Appendix: Critical thickness for self-peeling of a particle-removal polymer film

A film bonded in tension stores elastic energy in proportion to its thickness, whereas the work of separating unit area is set by the interface. Above a critical thickness the energy released by detachment exceeds that work, and the film peels with no applied load.

A.1 Premises and conventions

The wafer surface is the plane z = 0, and the film occupies 0 < z < h and 0 < x < L. The film is detached from its free edge at x = 0 up to a straight front at x = a, parallel to the y axis, and is bonded for a < x < L. Tensile stress is positive. Forces, moments and total energies are taken per unit length along y.

P1. The film is homogeneous, isotropic and linear elastic, with Young's modulus E and Poisson ratio ν, where 0 ≤ ν < 1/2. Strains and rotations are small. Embedded particles are left out of the elastic and interfacial properties.

P2. After bonding, the film has undergone a uniform stress-free linear shrinkage ε_m > 0, for instance by drying, which stays fixed during peeling. Displacements u_i and strains ε_ij are measured from the unshrunk state.

P3. The wafer, including its oxide, is rigid, and the bonded interface neither slips nor opens. The upper face, the two ends and the detached lower face of the film are free of traction. There are no body forces.

P4. The deformation is plane strain: u_y = 0 and nothing depends on y, in the detached part as well as in the bonded part.

P5. Peeling is steady. Both a and L − a are so large compared with h that the front is separated from each end by a stretch in which stress and strain do not depend on x. The field around the front moves with it without change of form.

P6. Separating unit area of interface costs a constant fracture energy Γ, which includes any dissipation at the front and refers to the mixture of opening and sliding there. Kinetic energy is left out. By Griffith's criterion the front advances when the energy release rate G, the elastic energy released per unit area detached, exceeds Γ.

A.2 Stress and energy away from the front

In a stretch where the stresses do not depend on x, the equilibrium equations reduce to ∂σ_xz/∂z = 0 and ∂σ_zz/∂z = 0. Both stresses vanish on the upper face, so they vanish through the thickness. The shear stresses σ_xy and σ_yz vanish by P4, which leaves σ_xx and σ_yy.

The elastic strain is the total strain minus the stress-free strain −ε_m. With ε_yy = 0, Hooke's law reads

ε_xx + ε_m = (σ_xx − νσ_yy)/E,
ε_m = (σ_yy − νσ_xx)/E.   (1)

Define the plane-strain modulus E′ and the stress σ by

E′ = E/(1 − ν²),   σ = Eε_m/(1 − ν).   (2)

Solving the two equations (1) for the stresses gives

σ_xx = σ + E′ε_xx,   σ_yy = σ + νE′ε_xx.   (3)

The elastic energy per unit volume is half the sum of the products of stress and elastic strain. By (1) it is

w = (σ_xx² + σ_yy² − 2νσ_xx σ_yy)/(2E).   (4)

For strains independent of x, the compatibility condition reduces to ∂²ε_xx/∂z² = 0. Hence

ε_xx = A + B(z − h/2),   (5)

with constants A and B. Since ε_xz = 0, the slope is B = −∂²u_z/∂x², so B measures the curvature of the film. The constants are determined separately ahead of the front and behind it.

A.3 The bonded film ahead of the front

On the rigid wafer u_x = u_z = 0 at z = 0 for every x in the bonded stretch. The condition on u_z gives B = 0, and the condition on u_x then gives A = 0. From (3), σ_xx = σ_yy = σ. The quantity σ defined in (2) is therefore the equal biaxial tensile stress of the bonded film. From (4) its energy density is

w₀ = (1 − ν)σ²/E.   (6)

A.4 The detached film behind the front

Cut the detached film at a section in its uniform stretch. The piece between the free edge and the cut carries no other load in the x–z plane, so the force N and the moment M on the section vanish. Inserting (5) in (3) and integrating over 0 < z < h gives

N = ∫σ_xx dz = (σ + E′A)h = 0,
M = ∫σ_xx (z − h/2) dz = E′Bh³/12 = 0.   (7)

Thus B = 0 and A = −σ/E′. The detached film is flat and has contracted along x by the strain σ/E′ = (1 + ν)ε_m. Its stresses follow from (3):

σ_xx = 0,   σ_yy = (1 − ν)σ.   (8)

The tension along the front persists because P4 prevents contraction in that direction. By (4) the detached film retains the energy density

w₁ = (1 − ν)²σ²/(2E).   (9)

A.5 Energy release rate

The elastic energy of the whole film can be written as

U(a) = w₁ha + w₀h(L − a) + U_loc,   (10)

where U_loc collects the departures from the two uniform states near the front and near the ends. By P5 an advance of the front translates the first of these zones and leaves the others unchanged, so U_loc does not depend on a. No external work is done, because the wafer does not move, the free surfaces carry no traction and there is no displacement along y. Therefore

G = −dU/da = (w₀ − w₁)h.   (11)

The difference of (6) and (9) is

w₀ − w₁ = (1 − ν)σ²[2 − (1 − ν)]/(2E) = (1 − ν²)σ²/(2E),

and so

G = (1 − ν²)σ²h/(2E) = σ²h/(2E′).   (12)

The field around the front has dropped out. Dividing w₀ − w₁ by w₀ shows that peeling in plane strain releases the fraction (1 + ν)/2 of the stored energy.

A.6 Critical thickness

Inserting (12) in the criterion G > Γ gives the result. Under P1 to P6 the film peels when

h > h_c = 2EΓ/[(1 − ν²)σ²].   (13)

Since G does not depend on a, a front in a film thicker than h_c finds no position of arrest within the range of P5. In a thinner film such a front does not advance. Equation (13) concerns the propagation of an existing long debond, which is what P5 presupposes.

Eliminating σ with (2) expresses the same threshold through the shrinkage:

h_c = 2(1 − ν)Γ/[(1 + ν)Eε_m²].   (14)

At fixed ν and Γ, a stiffer film thus has a larger critical thickness if the stress is prescribed, and a smaller one if the shrinkage is prescribed. In both cases, doubling the load, σ or ε_m, divides h_c by four.

A lower bound for complete detachment follows without P4 and P5. The uniform state of A.3 satisfies the bonding condition for a film of any outline. By the theorem of minimum potential energy, a fully bonded film with free edges stores at most w₀h per unit area. If the same Γ applies to every part of the interface, complete detachment at the expense of this energy requires w₀h ≥ Γ, that is

h ≥ h₀ = EΓ/[(1 − ν)σ²] = (1 + ν)h_c/2.   (15)

A.7 The same threshold from a force balance

For this section replace the no-slip interface by one that resists a sliding displacement u with a shear traction τ(u) ≥ 0. The traction vanishes beyond a separation δ, and its integral from 0 to δ is Γ. Treat the film as a membrane with u = u(x) uniform through the thickness. By (3), σ_xx = σ + E′ du/dx, and the balance of forces on an element, h dσ_xx/dx = τ, becomes

E′h d²u/dx² = τ(u).   (16)

Far ahead of the front u and du/dx tend to zero. At x = a the detached film exerts no force, so du/dx = −σ/E′ there. Multiplying (16) by du/dx and integrating from the front into the bonded region gives

σ²h/(2E′) = ∫ τ(u) du, taken from 0 to u(a).   (17)

The right side cannot exceed Γ. No such equilibrium exists when σ²h/(2E′) > Γ, whatever the shape of τ(u), and this is condition (13) again.

A.8 Energy stored in an elastic wafer

The wafer energy that P3 omits can be compared with the film energy in the bonded state. Treat the wafer as a free plate of thickness H ≫ h, with no separate stiffness for the oxide. For a cubic crystal with a (001) surface under equal in-plane strains ε, the condition σ_zz = 0 gives ε_zz = −2C₁₂ε/C₁₁. The ratio of in-plane stress to ε is then the biaxial modulus

M_s = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.   (18)

Let ζ be the height above the mid-plane of the wafer. The stress s, linear in ζ, that balances the film force f = σh and its moment fH/2 is s = −f/H − 6fζ/H². Integrating the energy density s²/M_s through the wafer gives 4f²/(M_s H) per unit area. Its ratio to the film energy w₀h is

r = 4Eh/[(1 − ν)M_s H].   (19)

A.9 Numerical illustration

Consider a model of a polyvinyl alcohol film on oxidized silicon, with the assumed parameters E = 3 GPa, ν = 0.35, ε_m = 0.01 and Γ = 1 J/m². The results belong to this model and are not measured properties of the polymer or its interface.

Equation (2) gives σ = 46.2 MPa. The energy density falls from w₀ = 462 kJ/m³ in the bonded film to w₁ = 150 kJ/m³ in the detached film, a release of 67.5%. Equations (13) and (15) give

h_c = 3.21 μm,   h₀ = 2.17 μm.

For the wafer, the compiled values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa for silicon (Oses 2018) give M_s = 180 GPa. With a (001) wafer of thickness H = 775 μm and h = h_c, equation (19) gives r = 4.24 × 10⁻⁴. The wafer thus holds less than a thousandth of the energy stored in the bonded film.

A film 2 μm thick has G = 0.623 J/m², which is less than Γ, so a steady front does not advance. Being thinner than h₀, this film also lacks the energy to detach completely by any other route. A film 5 μm thick has G = 1.56 J/m², which exceeds Γ, and it peels from a long edge debond under its own stress.

Both thresholds fall as 1/ε_m², so h_c and h₀ form parallel lines when plotted against the shrinkage on logarithmic axes, here with E = 3 GPa, ν = 0.35 and Γ = 1 J/m² held fixed. A steady front advances above the upper line, while below the lower line the film stores too little energy to detach completely. At the assumed ε_m = 0.01, the 5 μm film lies above both lines and the 2 μm film just below both.

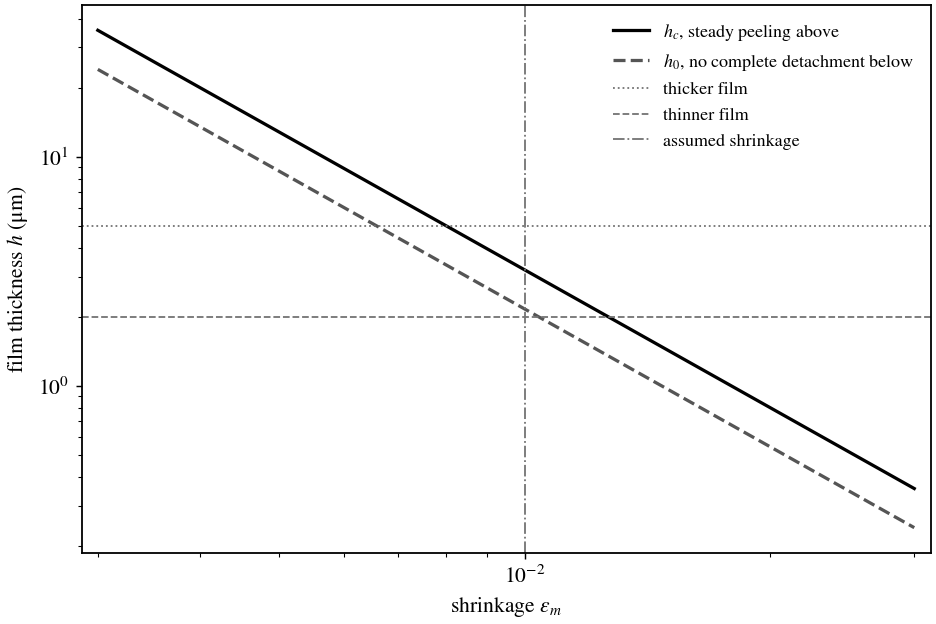

